# What an orbital energy does not tell you

Many students learn to read the energy of an occupied orbital as the price of removing its electron. If a change in the method lowers that orbital by most of an electronvolt, removal should then cost that much more. For a compact orbital this can fail almost completely.

Let $E(f)$ be the total energy when an orbital holds a fraction $f$ of an electron. The orbital energy is the slope, $\varepsilon(f)=dE/df$. Removing a whole electron involves the difference $E(1)-E(0)$, which is the average of that slope over the entire path from empty to full.

Now replace a fraction $\alpha$ of an approximate, local exchange energy by exact exchange. The curves below show an ideal orbital of frozen shape, for which both kinds of exchange are assumed to agree at full filling. The black points come from self-consistent calculations of a defect in a one-dimensional model crystal, not a real material.

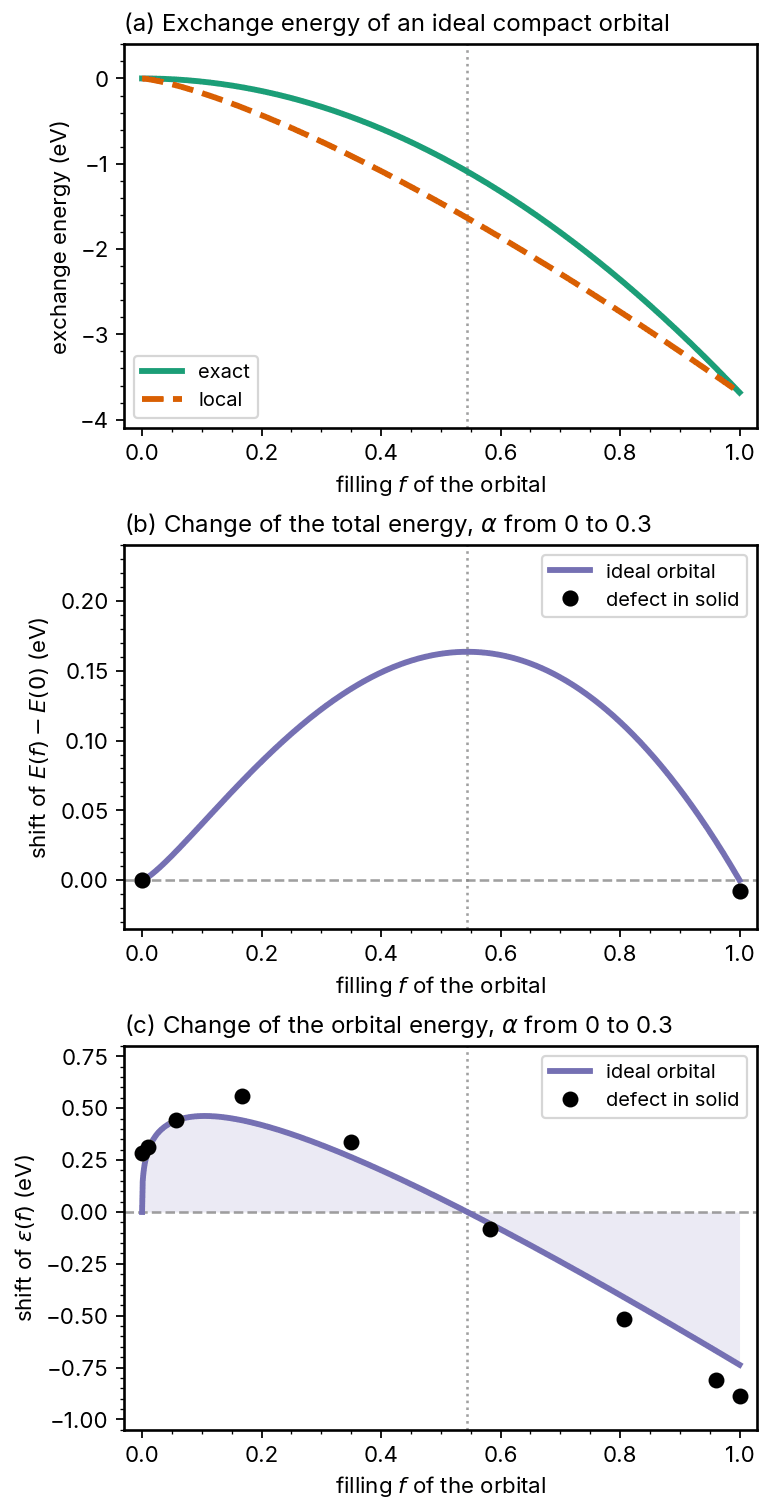

## Same ends, different slopes

In panel (a) the two curves meet at both ends, but they arrive at $f=1$ with different steepness. Exact exchange grows as $f^2$, local exchange as $f^{4/3}$. At $f=1$ their slopes are therefore 2 and $4/3$ times the common end value, about $-3.7$ eV. Mixing in 30% of exact exchange shifts the full orbital's energy by

$$0.3\left(2-\tfrac43\right)(-3.7\ \text{eV})\approx-0.74\ \text{eV}.$$

This is where the curve in panel (c) ends. Yet the curve in panel (b), the shift of the total energy, is back at zero there.

The shaded areas in (c) show how both can be true. The right-hand one is nearly a triangle, with a base from 0.54 to 1 and a depth of 0.74 eV, so its area is about

$$\tfrac12\times0.46\times0.74\ \text{eV}\approx0.17\ \text{eV}.$$

Compare this with the height of the summit in (b). That height is what the left-hand area has built up, and the right-hand area takes it all away again.

## The defect in the crystal

The black points in (c) also pass from positive to negative, but with a wider swing: they lie above the curve on the left and below it on the right. The gap is largest at $f=0$, where the empty defect orbital already shifts upwards because it overlaps the electrons of its neighbours. At $f=1$, compare the black point in (c) with the one in (b), minding the different scales. The orbital energy has moved roughly a hundred times as far as the total-energy difference.

So close a cancellation is partly particular to this model, where overlap with the host and the response of the other electrons help it along. The rule behind it is general: to find the cost of removing an electron, subtract two total energies. The orbital energy at full filling is only the slope at one end of the path.